\section{Lossless pads change apparent $f_T$ but not unilateral gain}

Shunt pad susceptances and series lead reactances leave Mason's unilateral gain $U$ of a two-port unchanged. A gate pad capacitance $C_p$ lowers the cutoff frequency extrapolated from the current gain, in the transistor model below, from $g_m/[2\pi(C_{gs}+C_{gd})]$ to $g_m/[2\pi(C_{gs}+C_{gd}+C_p)]$. Both statements are derived here from the port equations.

\subsection{Conventions}

Phasors are peak amplitudes with time factor $e^{j\omega t}$, $\omega=2\pi f>0$. Port 1 is the gate, port 2 is the drain, and the source side is common. Currents are positive into the ports, so that
\begin{equation}
\mathbf I=Y\mathbf V,\qquad \mathbf V=Z\mathbf I,\qquad Z=Y^{-1}.
\label{eq:ports}
\end{equation}
A bar denotes complex conjugation of each matrix element, without transposition. Likewise $\operatorname{Re}Y=(Y+\bar Y)/2$ is taken element by element. With this notation Mason's gain is
\begin{equation}
U=\frac{|Y_{21}-Y_{12}|^2}{4\det(\operatorname{Re}Y)},
\label{eq:U}
\end{equation}
where
\begin{equation}
\det(\operatorname{Re}Y)=\operatorname{Re}Y_{11}\operatorname{Re}Y_{22}-\operatorname{Re}Y_{12}\operatorname{Re}Y_{21}.
\label{eq:det}
\end{equation}
The premises are that this determinant is nonzero and that each matrix inverted below is invertible at the frequency considered.

\subsection{Why $U$ is a power gain}

Take a two-port with $Y_{12}=0$, $\operatorname{Re}Y_{11}>0$ and $\operatorname{Re}Y_{22}>0$. Its input power is $P_1=\tfrac12\operatorname{Re}Y_{11}|V_1|^2$, whatever the load. A load $Y_L=G_L+jB_L$ imposes $I_2=-Y_LV_2$, hence $V_2=-Y_{21}V_1/(Y_{22}+Y_L)$, and receives
\begin{equation}
P_L=\frac{G_L|Y_{21}|^2|V_1|^2}{2|Y_{22}+Y_L|^2}.
\label{eq:load}
\end{equation}
The choice $B_L=-\operatorname{Im}Y_{22}$ minimises the denominator at fixed $G_L$. The remaining factor $G_L/(\operatorname{Re}Y_{22}+G_L)^2$ has its maximum over $G_L>0$ at $G_L=\operatorname{Re}Y_{22}$, where it equals $1/(4\operatorname{Re}Y_{22})$. Therefore
\begin{equation}
\left.\frac{P_L}{P_1}\right|_{\max}=\frac{|Y_{21}|^2}{4\operatorname{Re}Y_{11}\operatorname{Re}Y_{22}},
\label{eq:unilateral}
\end{equation}
which is \eqref{eq:U} with $Y_{12}=0$.

\subsection{Step 1: shunt susceptances}

Let the gate pad, the drain pad and the coupling between the pads have susceptances $B_g$, $B_d$ and $B_f$. Kirchhoff's current law adds their currents to those of the device:
\begin{equation}
Y'=Y+jB,\qquad
B=\begin{pmatrix}B_g+B_f&-B_f\\-B_f&B_d+B_f\end{pmatrix}.
\label{eq:shunt}
\end{equation}
The matrix $B$ is real and symmetric. These two properties act separately:
\begin{itemize}
\item Since $B$ is real, $\operatorname{Re}Y'=\operatorname{Re}Y$, and the denominator of $U$ is unchanged.
\item Since $B_{21}=B_{12}$, $Y'_{21}-Y'_{12}=Y_{21}-Y_{12}$, and the numerator is unchanged.
\end{itemize}
Hence $U'=U$. The added network is lossless, because its absorbed power is $\tfrac12\operatorname{Re}(j\mathbf V^\dagger B\mathbf V)$ and $\mathbf V^\dagger B\mathbf V$ is real for a real symmetric $B$.

\subsection{Step 2: the same gain in impedance form}

Series elements add to $Z$, so $U$ has to be expressed through $Z$. Write $\Delta=\det Y$. The inverse of a $2\times2$ matrix gives $Z_{21}=-Y_{21}/\Delta$ and $Z_{12}=-Y_{12}/\Delta$, thus
\begin{equation}
|Z_{21}-Z_{12}|^2=\frac{|Y_{21}-Y_{12}|^2}{|\Delta|^2}.
\label{eq:num}
\end{equation}
For the denominator, use
\begin{equation}
Z+\bar Z=Y^{-1}+\bar Y^{-1}=Y^{-1}\left(\bar Y+Y\right)\bar Y^{-1}.
\label{eq:congruence}
\end{equation}
Multiplying out the right side confirms it: the term with $\bar Y$ gives $Y^{-1}$, and the term with $Y$ gives $\bar Y^{-1}$. Divide by 2 and take determinants. Since $\det\bar Y=\bar\Delta$,
\begin{equation}
\det(\operatorname{Re}Z)=\frac{\det(\operatorname{Re}Y)}{|\Delta|^2}.
\label{eq:den}
\end{equation}
The factor $|\Delta|^{-2}$ cancels in the quotient of \eqref{eq:num} and \eqref{eq:den}:
\begin{equation}
U=\frac{|Z_{21}-Z_{12}|^2}{4\det(\operatorname{Re}Z)}.
\label{eq:UZ}
\end{equation}

\subsection{Step 3: series reactances}

Let the gate, drain and source leads have reactances $X_g$, $X_d$ and $X_s$. The source lead carries $I_1+I_2$. Kirchhoff's voltage law then gives
\begin{equation}
Z'=Z+jX,\qquad
X=\begin{pmatrix}X_g+X_s&X_s\\X_s&X_d+X_s\end{pmatrix}.
\label{eq:series}
\end{equation}
Again $X$ is real and symmetric. It changes neither $\operatorname{Re}Z$ nor $Z_{21}-Z_{12}$, and \eqref{eq:UZ} gives $U'=U$.

A probe pad, a lead behind it and a further pad form a stack of such layers. Each shunt layer is treated by step 1 and each series layer by step 3, with \eqref{eq:UZ} as the passage between them. Since every layer preserves $U$, the whole stack does.

Losslessness enters through the real parts. A pad conductance $G_p$ at the gate adds $G_p\operatorname{Re}Y_{22}$ to $\det(\operatorname{Re}Y)$ and leaves the numerator alone, so it changes $U$ whenever $\operatorname{Re}Y_{22}\neq0$ and $Y_{21}\neq Y_{12}$.

\subsection{Unilateral gain of the transistor model}

The model has a transconductance $g_m$, an output conductance $g_{ds}$, capacitances $C_{gs}$ and $C_{gd}$, and a gate resistance $R_g$ in series with the gate. All these parameters are positive and independent of frequency. Source and drain resistances are set to zero. With $C_i=C_{gs}+C_{gd}$, the part behind $R_g$ has
\begin{equation}
Y_i=\begin{pmatrix}j\omega C_i&-j\omega C_{gd}\\g_m-j\omega C_{gd}&g_{ds}+j\omega C_{gd}\end{pmatrix}.
\label{eq:Yi}
\end{equation}
Its off-diagonal difference is $g_m$. Its determinant is
\begin{equation}
\Delta_i=j\omega A-\omega^2C_{gs}C_{gd},\qquad A=g_{ds}C_i+g_mC_{gd}.
\label{eq:Delta}
\end{equation}
The first row of $\operatorname{Re}Y_i$ vanishes, so $\det(\operatorname{Re}Y_i)=0$. Relation \eqref{eq:den} then gives $\det(\operatorname{Re}Z_i)=0$ for $Z_i=Y_i^{-1}$.

The gate resistance adds $R_g$ to the 11 element of $Z_i$. The new determinant of real parts is therefore
\begin{equation}
R_g\operatorname{Re}(Z_i)_{22}=R_g\operatorname{Re}\frac{j\omega C_i}{\Delta_i}
=R_g\frac{\omega^2C_iA}{|\Delta_i|^2}.
\label{eq:r22}
\end{equation}
The last step multiplies numerator and denominator by $\bar\Delta_i=-j\omega A-\omega^2C_{gs}C_{gd}$ and keeps the real part. The numerator of \eqref{eq:UZ} is $g_m^2/|\Delta_i|^2$, and the quotient is
\begin{equation}
U=\frac{g_m^2}{4\omega^2R_gC_i\left(g_{ds}C_i+g_mC_{gd}\right)}=\left(\frac{f_{\max}}{f}\right)^2,
\label{eq:Umodel}
\end{equation}
where $f_{\max}$ is the frequency at which $U=1$. With $f_{T,i}=g_m/(2\pi C_i)$ it reads
\begin{equation}
f_{\max}=\frac{f_{T,i}}{2\sqrt{R_g\left(g_{ds}+2\pi f_{T,i}C_{gd}\right)}}.
\label{eq:fmax}
\end{equation}
By steps 1 to 3, lossless pads and leads alter neither \eqref{eq:Umodel} nor $f_{\max}$.

\subsection{Apparent cutoff frequency}

The current gain with shorted output is $h_{21}=I_2/I_1$ at $V_2=0$, which equals $Y_{21}/Y_{11}$. The cutoff frequency is defined by extrapolating its low-frequency $1/f$ law to unity:
\begin{equation}
f_T=\lim_{f\to0}f\,|h_{21}|.
\label{eq:fTdef}
\end{equation}

Place a gate pad $C_p$ at port 1, followed by a gate lead of inductance $L_g$, then $R_g$ and the inner transistor. The drain pad is a capacitance across port 2. Source and drain lead reactances are set to zero in this part. The short at port 2 removes any current in the drain pad. Let $I_g$ be the current in the gate lead. The voltage across the inner input is $I_g/(j\omega C_i)$, and
\begin{equation}
I_2=\frac{g_m-j\omega C_{gd}}{j\omega C_i}\,I_g.
\label{eq:I2}
\end{equation}
The voltage at the pad drives the additional pad current, so
\begin{equation}
I_1=I_g\left[1+j\omega C_p\left(R_g+j\omega L_g+\frac{1}{j\omega C_i}\right)\right].
\label{eq:I1}
\end{equation}
Division gives
\begin{equation}
h_{21}=\frac{g_m-j\omega C_{gd}}{j\omega\left[C_i+C_p-\omega^2L_gC_pC_i+j\omega R_gC_pC_i\right]}.
\label{eq:h21}
\end{equation}
Multiply the magnitude by $f=\omega/(2\pi)$ and let $\omega\to0$. The terms with $L_g$, $R_g$ and $\omega C_{gd}$ vanish, leaving
\begin{equation}
f_{T,\mathrm{app}}=\frac{g_m}{2\pi\left(C_{gs}+C_{gd}+C_p\right)}.
\label{eq:fTapp}
\end{equation}
Setting $C_p=0$ returns $f_{T,i}$. The pad thus multiplies the cutoff frequency by $C_i/(C_i+C_p)<1$.

At a finite frequency the gate lead does enter. With $C_s=C_pC_i/(C_p+C_i)$, expansion of \eqref{eq:h21} to second order in $\omega$ yields
\begin{equation}
\frac{f|h_{21}|}{f_{T,\mathrm{app}}}=1+\omega^2\left[L_gC_s+\frac{C_{gd}^2}{2g_m^2}-\frac{R_g^2C_s^2}{2}\right]+O(\omega^4).
\label{eq:spot}
\end{equation}
The inductive term is positive: it raises a reading of $f|h_{21}|$ taken at one frequency.

\subsection{Consequences for extraction}

Taking the reciprocal of \eqref{eq:fTapp} separates the pad from the transistor:
\begin{equation}
\frac{1}{f_{T,i}}=\frac{1}{f_{T,\mathrm{app}}}-\frac{2\pi C_p}{g_m}.
\label{eq:deembed}
\end{equation}
The cutoff frequency to be used in \eqref{eq:fmax} is $f_{T,i}$. The right side of \eqref{eq:fmax}, read as a function of a cutoff frequency $x$, has a square proportional to $x^2/(g_{ds}+2\pi C_{gd}x)$. Its derivative is positive for $x>0$. Inserting $f_{T,\mathrm{app}}$ for $f_{T,i}$ therefore gives too low an $f_{\max}$, although $U$ itself has not changed.

\subsection{Numerical illustration: GaN transistor on SiC with an inductive gate lead}

The example is a model of a GaN transistor on a SiC substrate that is taken as lossless. All element values are assumed: $g_m=$ 100~mS, $g_{ds}=$ 5~mS, $C_{gs}=$ 300~fF, $C_{gd}=$ 40~fF, $R_g=$ 2~$\Omega$, $L_g=$ 0.05~nH, $C_p=$ 60~fF, and a drain pad of 60~fF. The results belong to this model.

The matrices with and without pads and gate lead are evaluated at 10~GHz. Formula \eqref{eq:U} gives $U$, formula \eqref{eq:Umodel} turns it into $f_{\max}=f\sqrt U$, and the ratio $Y_{21}/Y_{11}$ gives $h_{21}$. The row for $f_T$ contains the limits from \eqref{eq:fTapp}.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & Without pads and lead & With pads and lead \\
\hline
$10\log_{10}U$ (dB) & 22.13 & 22.13 \\
$f_{\max}$ (GHz) & 127.8 & 127.8 \\
$f|h_{21}|$ (GHz) & 46.83 & 40.21 \\
$f_T$ (GHz) & 46.81 & 39.79 \\
\hline
\end{tabular}
\end{center}

The unilateral gain is the same in both columns, while $f_T$ falls by 15\%. Inserting the apparent cutoff frequency into \eqref{eq:fmax} would give 114.9~GHz in place of $f_{\max}=$ 127.8~GHz.

$C_p$ is varied in the plot, with all other element values of the example held fixed and $U$ evaluated at 10~GHz with pads and gate lead in place. The $f_{\max}$ obtained from $U$ stays constant, while $f_{T,\mathrm{app}}$ falls as the pad grows. The value that \eqref{eq:fmax} gives with $f_{T,\mathrm{app}}$ inserted is correct only at $C_p=0$ and drops further below the true $f_{\max}$ with increasing $C_p$.

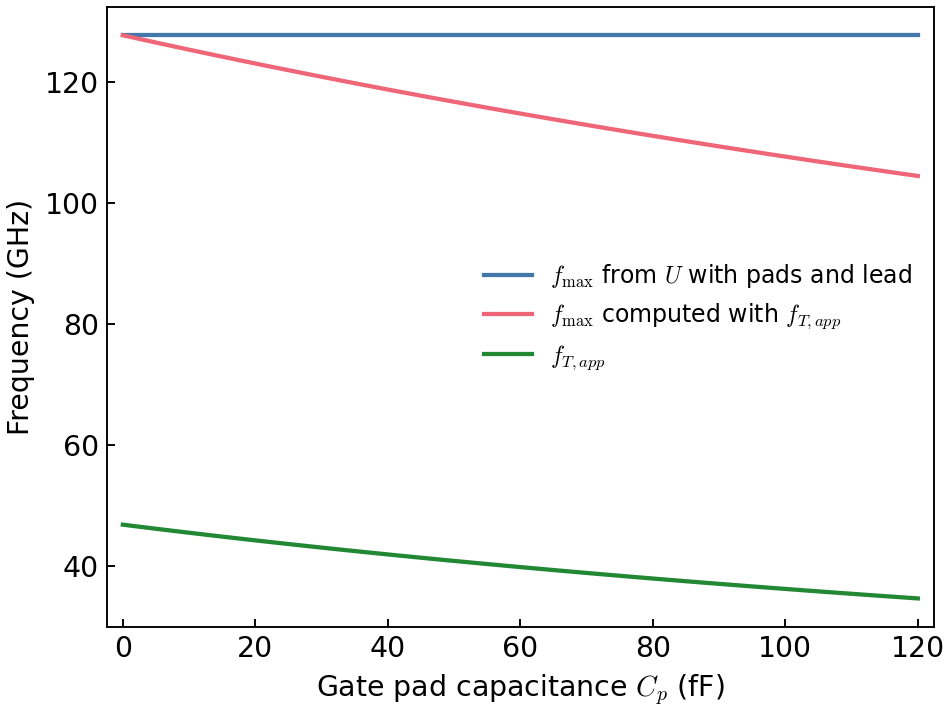

The gate lead also shows why \eqref{eq:fTdef} uses a low-frequency limit. At $f=f_{T,i}$, which lies above $f_{T,\mathrm{app}}$, formula \eqref{eq:h21} gives $|h_{21}|=$ 1.10. The current gain is still above one there, so $f_{T,\mathrm{app}}$ is the extrapolated cutoff frequency and not the frequency beyond which $|h_{21}|$ stays below one.